# Two grain boundaries, one mode: which quantity is averaged?

A single-mode model of a Cu line contains a twin boundary with assumed transmission $T_1$ = 0.98 and a random boundary with assumed transmission $T_2$ = 0.7. The goal is the phase-averaged transmission $\langle T\rangle$ of the pair.

**Premises.** Transport is phase-coherent and elastic, and no flux is lost, so each boundary reflects with probability $R_j = 1-T_j$ from either side. Both $T_j$ lie between 0 and 1, with $T_j>0$. One round trip between the boundaries multiplies the amplitude by $a\,e^{i\theta}$, where $a=\sqrt{R_1R_2}<1$ and $\theta$ contains the propagation phase and both reflection phases. The phase $\theta$ is uniform on $[0,2\pi)$, the $T_j$ do not depend on it, and

$$\langle f\rangle=\frac{1}{2\pi}\int_0^{2\pi} f(\theta)\,d\theta .$$

**Predict first.** A wave can cross directly, or after 1, 2, 3, … round trips. What is the sum of these amplitudes?

Up to an overall phase, it is a geometric series:

$$t(\theta)=\sqrt{T_1T_2}\sum_{n=0}^{\infty}a^n e^{in\theta}=\frac{\sqrt{T_1T_2}}{1-a\,e^{i\theta}} .$$

Its squared modulus is the transmission at fixed phase:

$$T(\theta)=\frac{T_1T_2}{1+a^2-2a\cos\theta}.$$

## A wrong attempt

*The following argument contains an error, and its answer is wrong.*

The cosine is awkward in the denominator, so turn the fraction over and average the dimensionless resistance $1/T$:

$$\text{(W1)}\qquad \frac{1}{T(\theta)}=\frac{1+a^2-2a\cos\theta}{T_1T_2}$$

The cosine averages to zero:

$$\text{(W2)}\qquad \left\langle\frac1T\right\rangle=\frac{1+R_1R_2}{T_1T_2}$$

Turn the result back over:

$$\text{(W3)}\qquad \langle T\rangle=\frac{1}{\langle 1/T\rangle}=\frac{T_1T_2}{1+R_1R_2}$$

For the two boundaries this gives 0.6819.

## The symptom

**Pause and predict.** Should the averaged transmission be larger or smaller than $T_1T_2$, the probability of the direct path alone?

Square the series for $t(\theta)$. A cross term between $n$ and $m\neq n$ carries $e^{i(n-m)\theta}$, which averages to zero. What remains is a sum of path probabilities, none of them negative, whose first term is $T_1T_2$. Hence $\langle T\rangle\ge T_1T_2$.

Here $T_1T_2$ = 0.6860, yet the attempt returned 0.6819, which is smaller. It has lost more than all the contributions from round trips.

## The faulty line

**Which line fails: W1, W2 or W3?**

W1 and W2 are correct. W3 fails because it treats the reciprocal of an average as the average of the reciprocal. By the Cauchy–Schwarz inequality,

$$\langle T\rangle\left\langle\frac1T\right\rangle\ge 1,$$

with equality when $T(\theta)$ is constant. For $R_1R_2>0$ the transmission varies with $\theta$, so the inequality is strict and W3 gives too small a value.

The two averages answer different questions. For a spin-degenerate mode in linear response at zero temperature, the two-terminal conductance is $(2e^2/h)T$. Its mean needs $\langle T\rangle$, while the mean two-terminal resistance needs $\langle 1/T\rangle$.

## The mended derivation

Keep $T$ itself under the average. **What series is left once the cross terms vanish?**

$$\langle T\rangle=T_1T_2\sum_{n=0}^{\infty}(R_1R_2)^n=\frac{T_1T_2}{1-R_1R_2}.$$

Now insert $R_j=1-T_j$:

$$1-(1-T_1)(1-T_2)=T_1+T_2-T_1T_2,$$

so that

$$\boxed{\langle T\rangle=\frac{T_1T_2}{T_1+T_2-T_1T_2}}$$

**Predict the additive quantity.** Take the reciprocal and subtract 1:

$$\frac{1}{\langle T\rangle}-1=\frac1{T_1}+\frac1{T_2}-2,$$

which is

$$\frac{1-\langle T\rangle}{\langle T\rangle}=\frac{1-T_1}{T_1}+\frac{1-T_2}{T_2}.$$

The twin contributes 0.0204 and the random boundary 0.429. Their sum is 0.449, which corresponds to $\langle T\rangle$ = 0.6901. This value lies above $T_1T_2$, as the path sum requires.

## The size of the error

Write $T_{\mathrm w}$ for the wrong result in W3. **Before reading the table, predict which suffers the larger relative error: the transmission, or the quantity $(1-T)/T$?**

| Quantity | Wrong | Correct |
|---|---:|---:|
| Transmission | 0.6819 | 0.6901 |
| $(1-T)/T$ | 0.4665 | 0.4490 |

The relative error of the transmission is

$$\frac{T_{\mathrm w}-\langle T\rangle}{\langle T\rangle}=-\frac{2R_1R_2}{1+R_1R_2},$$

so the slip understates the transmission by 1.19 %. The error in the additive quantity is

$$\frac1{T_{\mathrm w}}-\frac1{\langle T\rangle}=\frac{2R_1R_2}{T_1T_2},$$

or 0.0175. Relative to the correct sum, this is an overstatement of 3.90 %, larger than the relative error in the transmission. Both errors are proportional to $R_1R_2$ in their numerators, so they vanish when either boundary is perfectly transparent.

The three curves meet at $T_1=1$, and below it the wrong result runs under the direct path while the correct average runs above it. They show $T_{\mathrm w}$, $T_1T_2$ and $\langle T\rangle$ as the transmission $T_1$ of the first boundary is varied, with $T_2$ = 0.7 held fixed.

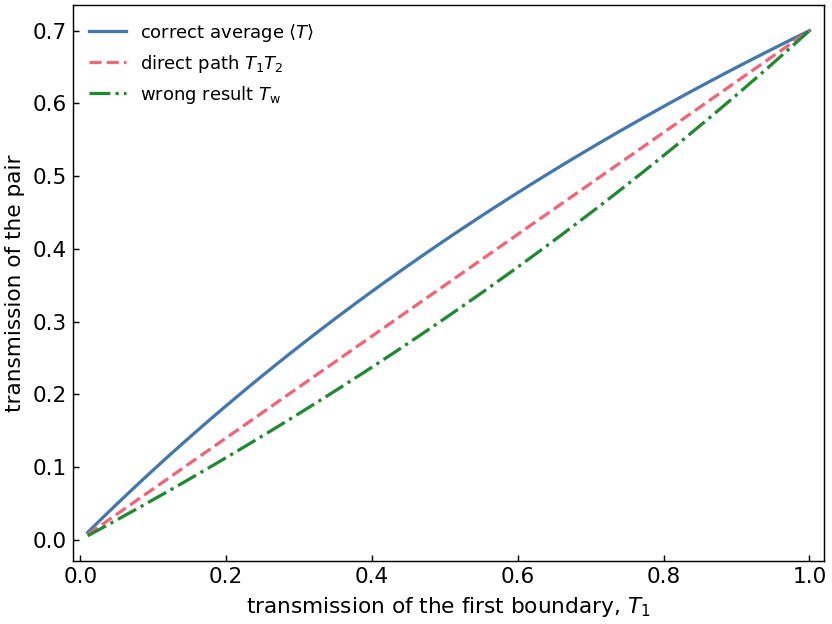

